# Edge states from bar widths

A zigzag ribbon is periodic along its length, so a Bloch transform turns it into one short chain of sites for each wavenumber $k$. The ribbon here is a tight-binding model of a buckled honeycomb layer in a normal field, with spin–orbit coupling left out. Panel (b) shows the resulting chain at four values of $ka$.

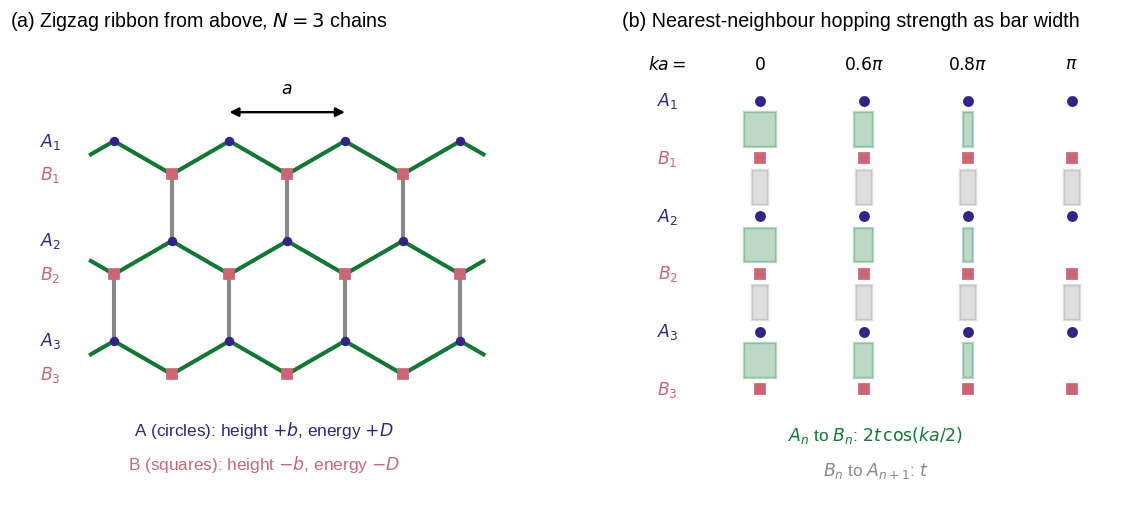

## Exercise

Take $t = 1.69$ eV and $D = 6.38$ meV.

1. Which of the four chains have a state bound to each edge when the ribbon is made very wide? Give the sublattice and energy of each state.
2. For $ka = 0.8\pi$, estimate from the bars how the probability changes from one chain to the next, moving inwards from the top edge.
3. At this $k$, are the two edge states effectively independent for the ribbon drawn? And for $N = 20$?

## Solution

**1.** Try a state that lives only on A sites, with energy $+D$. Its amplitudes must cancel at every B site. Each $B_n$ is reached from $A_n$ through a green bar and from $A_{n+1}$ through a grey one, so

$$\left|\frac{\psi_{n+1}}{\psi_n}\right| = r = \frac{\text{green width}}{\text{grey width}}.$$

The state decays from the top edge only if green is narrower than grey. That holds in the last two columns, $0.8\pi$ and $\pi$. The same argument from below gives a state on B sites, at energy $-D$, bound to the bottom edge.

At $ka=\pi$ the green bars have vanished. The end sites $A_1$ and $B_3$ are cut off, and each edge state sits on a single site of the chain.

**2.** In the third column the green bar is about 0.6 times as wide as the grey one. The probability therefore falls by a factor $r^2 \approx 0.36$ per chain.

**3.** In a finite ribbon the cancellation fails at the last B site, which has no grey bar below it. This leftover couples the two edge states. With normalised trial states its size is

$$\Delta \approx \frac{t\,r^N}{S}, \qquad S = 1 + r^2 + \dots + r^{2(N-1)}.$$

For the three chains drawn, $S \approx 1.49$ and

$$\Delta \approx \frac{1.69 \times 0.216}{1.49}\ \text{eV} \approx 0.25\ \text{eV}.$$

This is some forty times $D$, so the states mix almost equally and neither belongs to one edge.

For $N=20$, $S \approx 1/(1-r^2) \approx 1.56$ and $\Delta \approx 0.04$ meV. The twentieth power magnifies the reading error: $r = 0.62$ would give 0.07 meV. Either value is far below $2D$, the separation of the uncoupled levels, so the states are effectively independent.

The settings thus act together. $k$ fixes $r$, and so how deep an edge state reaches; $r$ and $N$ together fix the coupling $\Delta$; and $D$ sets how much coupling the states can tolerate before they mix. The closer $r$ is to 1, the wider the ribbon must be to keep them apart.

Run time: a run of the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
